Smallest detectable particle on a hazy film: a wrong attempt and its correction

Problem

A laser spot of wavelength λ = 488 nm scans an aluminium film with a haze of H = 100 ppm. A particle of diameter d on the film has the collected cross-section C = B d⁶. Instrument and particle form a model system with these assumed parameters:

cross-section coefficient B = 1 × 10⁻¹⁰ nm⁻⁴
spot area A = 100 µm²
area scan rate W = 10 cm²/s
quantum efficiency q = 0.5
initial power P₁ = 100 mW

All diameters and powers found below are results of this model. A particle counts as detected when its signal-to-noise ratio (SNR) reaches the threshold ρ = 5.

(a) Find the smallest detectable diameter d_min at the power P₁.
(b) Find d_min after the power is raised by the factor k = 16, to P₂ = 1.6 W.
(c) Find the power that halves the diameter found in (a).

Premises

The spot is a uniformly lit rectangle of length ℓ and width w on the wafer. It moves along its length at speed v, in tracks that abut. Then A = ℓw and W = wv, and a point of the wafer stays lit for the dwell time τ = ℓ/v = A/W.

The haze H is the fraction of the incident power P that the bare film scatters into the collector, and it is the same at every position. The cross-section C is the extra collected power due to the particle, divided by the irradiance P/A. Particle and haze powers add. The effects of the film and of the collection aperture on the particle signal are contained in B. Neither B nor H depends on d or P.

Each collected photon, of energy hν = hc/λ, gives a photoelectron with probability q. The counts follow Poisson statistics, so their variance equals their mean. The counting interval coincides with the time τ for which the particle is lit. The mean haze count is known and is subtracted. The SNR is defined as the mean particle count divided by the standard deviation of the haze count.

The wrong attempt

This attempt is wrong: it reaches false answers to (b) and (c).

The particle sends the power PC/A into the collector for the time τ, so its mean count is

S = q (P/A) C τ/(hν) = q P C/(W hν).   (1)

The film sends the power HP for the same time, so the mean haze count is

N = q H P τ/(hν) = q H P A/(W hν).   (2)

The noise is √N, and therefore

SNR = S/√N = C √(q P/(A H W hν)).   (3)

Here hν = 2.54 eV and τ = 100 ns. At P₁ the haze count is N = 1.23 × 10⁶, with a standard deviation of 1110. The threshold requires S = ρ√N = 5540. By (1) this corresponds to C = 45.1 nm², so the answer to (a) is d₁ = (C/B)^(1/6) = 87.6 nm.

The attempt continues: "By (3) the SNR grows as √P, so the smallest detectable diameter falls as 1/√P",

d_min = d₁ (P₁/P)^(1/2).   (4, wrong)

Wrong answer to (b): d_min = d₁/√k = 21.9 nm.
Wrong answer to (c): P = 4P₁ = 0.40 W.

The symptom

A particle of diameter d_min must, by definition, give SNR = ρ. Put the claimed diameter of 21.9 nm back into (1) and (2) at the power P₂. Its mean count is 21.6, whereas the particle at threshold in (a) gave 5540. Meanwhile the noise has risen from 1110 to 4430. The attempt thus claims to detect a weaker signal against a larger noise. The SNR of the claimed particle is 0.00488 instead of 5.

The same failure occurs for any power ratio k > 1. Under (4) the diameter is multiplied by k^(−1/2), the cross-section by k⁻³ and the signal count by k × k⁻³ = k⁻². The noise is multiplied by k^(1/2). Hence

SNR of the claimed particle = ρ k^(−5/2).   (5)

A valid scaling law for d_min would leave the SNR at ρ for every k. A check of units does not reveal the slip, because P₁/P is a pure number and (4) gives a length whatever its exponent.

The faulty line

Lines (1) to (3) and the answer to (a) are correct. The fault is in line (4). Equation (3) is linear in the cross-section, so the quantity that falls as 1/√P is the smallest detectable cross-section:

C_min = ρ √(A H W hν/(q P)).   (6)

Line (4) transfers this exponent from the cross-section to the diameter. For a law C ∝ dⁿ, equation (6) gives d_min ∝ P^(−1/(2n)). The square root belongs to n = 1, while the problem has n = 6.

The mended derivation

Insert C = B d⁶ into (3) before drawing any conclusion about the diameter:

SNR = B d⁶ √(q P/(A H W hν)).

The right side increases monotonically with d, so the smallest detectable diameter is the one at which it equals ρ:

d_min⁶ = (ρ/B) √(A H W hν/(q P)).   (7)

Taking the sixth root gives

d_min = (ρ/B)^(1/6) (A H W hν/(q P))^(1/12).   (8)

The exponent 1/12 is the product of 1/2, from the shot noise, and 1/6, from the cross-section. With all other quantities fixed, line (4) is replaced by

d_min = d₁ (P₁/P)^(1/12).   (9)

Under the stated premises the answers are:

(a) d_min = 87.6 nm.
(b) d_min = d₁ k^(−1/12) = 69.5 nm.
(c) The condition (P₁/P)^(1/12) = 1/2 gives P = 2¹² P₁ = 410 W.

The substitution that exposed the attempt now succeeds. At P₂ a particle of 69.5 nm gives a mean count of 2.22 × 10⁴ against a noise of 4430, and their ratio is 5, the threshold.

The particle's own shot noise does not restore the square root. If it is included, the threshold condition becomes S/√(N + S) = ρ. The positive root of this quadratic in S is

S = ρ√N (x + √(1 + x²)), with x = ρ/(2√N).

The diameter (8) is then multiplied by (x + √(1 + x²))^(1/6). At P₁, x = 0.00226, and the diameter rises by 0.038 %. Since x ∝ P^(−1/2), the logarithmic slope becomes

∂(ln d_min)/∂(ln P) = −(1/12) [1 + x/√(1 + x²)].

The fraction x/√(1 + x²) lies between 0 and 1, so the slope lies between −1/6 and −1/12 and cannot reach −1/2.

The size of the error

Dividing (9) by (4) shows that the attempt makes the diameter too small by the factor k^(5/12), which grows without bound as the power is raised.

In (b), for the model film with 100 ppm haze at 488 nm, the attempt gives 21.9 nm where the correct value is 69.5 nm. It is too small by 47.6 nm, or by a factor of 3.17. It promises a reduction in diameter of 75 %, and the extra power delivers 20.6 %.

In (c), the attempt asks for 0.40 W where 410 W is required, too little by a factor of 2¹⁰ = 1024. At 0.40 W the smallest detectable diameter is 78.0 nm, against the target of 43.8 nm.

How quickly do the two laws part as the power is raised? The plot shows d_min against P on logarithmic axes for the model film, with H = 100 ppm, λ = 488 nm and the other parameters fixed: both laws start from d₁ = 87.6 nm at P₁, but the correct line (9) has the slope −1/12 and the wrong line (4) the slope −1/2. The wrong line meets the target d₁/2 already at 0.40 W, whereas the correct one reaches it only at 410 W.

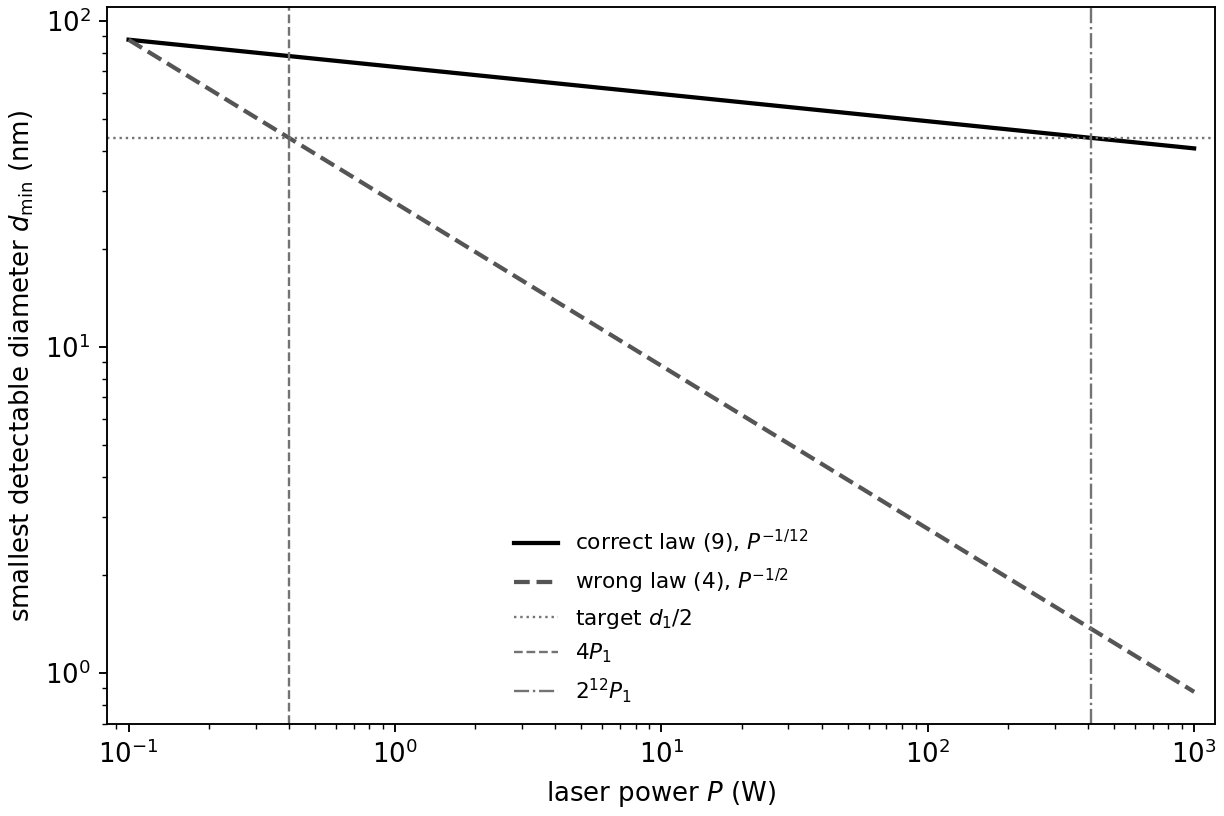

